When carriers drift through a crystal, they drag phonons along. Let $r$ be the fraction of the carriers' drift velocity that a phonon mode of wave number $q$ acquires. If carriers relax the mode at rate $\gamma$ and everything else does so at rate $1/\tau$, then $r=\gamma\tau/(1+\gamma\tau)$, and the mode is half dragged where $\gamma\tau=1$. The figure traces that condition for a model semiconductor with a parabolic band, one acoustic branch of sound velocity $v$ and unscreened deformation-potential coupling. The phonon path $\Lambda=v\tau$ counts only losses to things other than carriers.

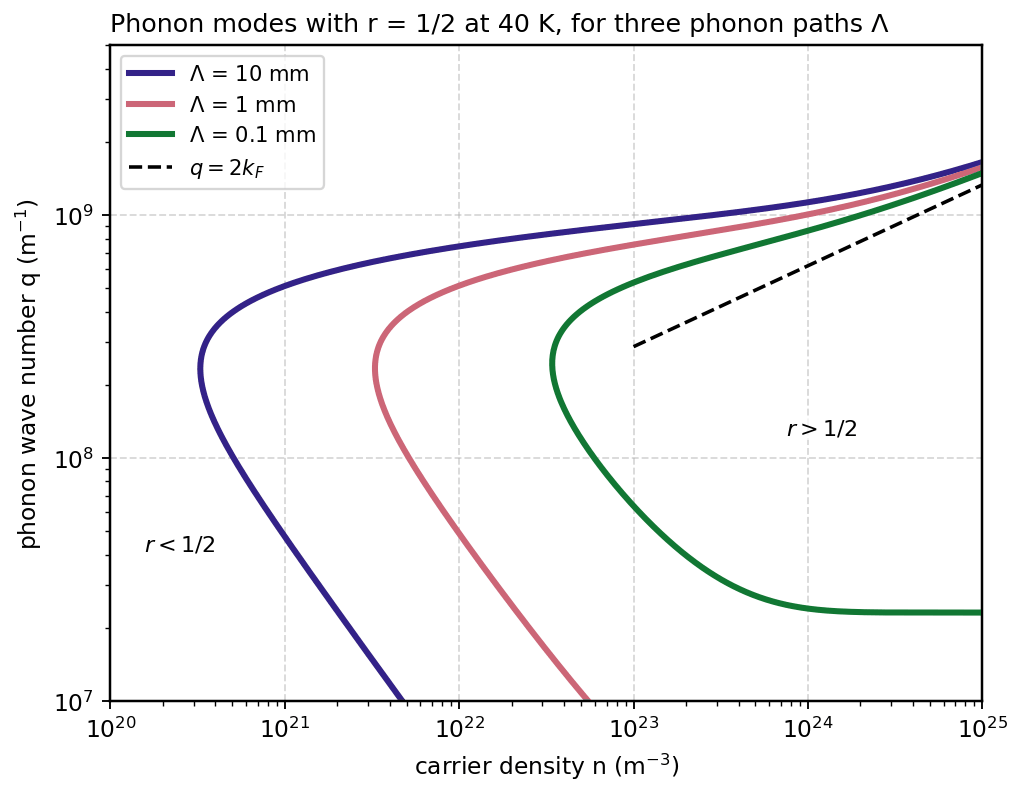

The curves follow from

$$\gamma\tau\;\propto\;\Lambda\,q\,f_0(E_q),\qquad E_q=\frac{\hbar^2q^2}{8m},$$

where $m$ is the carrier mass, $f_0$ the Fermi function and $E_q$ the lowest energy at which a carrier can exchange such a phonon, the small phonon energy being neglected.

For a dilute carrier gas, $f_0(E_q)$ is proportional to the density $n$ at fixed $q$. Only the product $n\Lambda$ then matters, so a shorter path can be paid for with more carriers. Follow a horizontal line at $q=3\times10^7\ \mathrm{m^{-1}}$ from the dark blue curve to the salmon one: a tenfold shorter path costs tenfold more carriers. Continue to the green curve, and the same reduction in path costs a factor of more than twenty.

The exchange rate has changed because the gas is becoming degenerate. An occupation cannot exceed one, so once the states near $E_q$ are full, further carriers add nothing to $\gamma$. What remains is $\gamma\tau\propto\Lambda q$, without the density. This is the flat stretch at the lower right of the green curve. Its height, $q_{\min}$, obeys a scaling of its own: $q_{\min}\propto1/\Lambda$. Below it, no carrier density can bring a mode to $r=1/2$.

Now take a sample not drawn, with $\Lambda=0.01$ mm, at the same temperature. Can doping make the mode $q=10^8\ \mathrm{m^{-1}}$ half dragged? The dilute rule, applied to the salmon curve, asks for a hundred times the density at which its lower branch crosses $10^8\ \mathrm{m^{-1}}$. That is about $5\times10^{23}\ \mathrm{m^{-3}}$, a density at which the green curve is already bending towards its floor, so the rule cannot be trusted there. Use the other scaling: read the height of the green floor and multiply it by ten. The new floor lies above the mode, and the answer is no.

The same reading gives the best that can be achieved. With full occupation $\gamma\tau=q/q_{\min}$, hence

$$r_{\max}=\frac{q}{q+q_{\min}},$$

which is about 0.3 for this mode. Screening, left out here, would weaken the coupling and lower $r$ further. To drag this phonon harder, lengthen its path; adding carriers will not do it.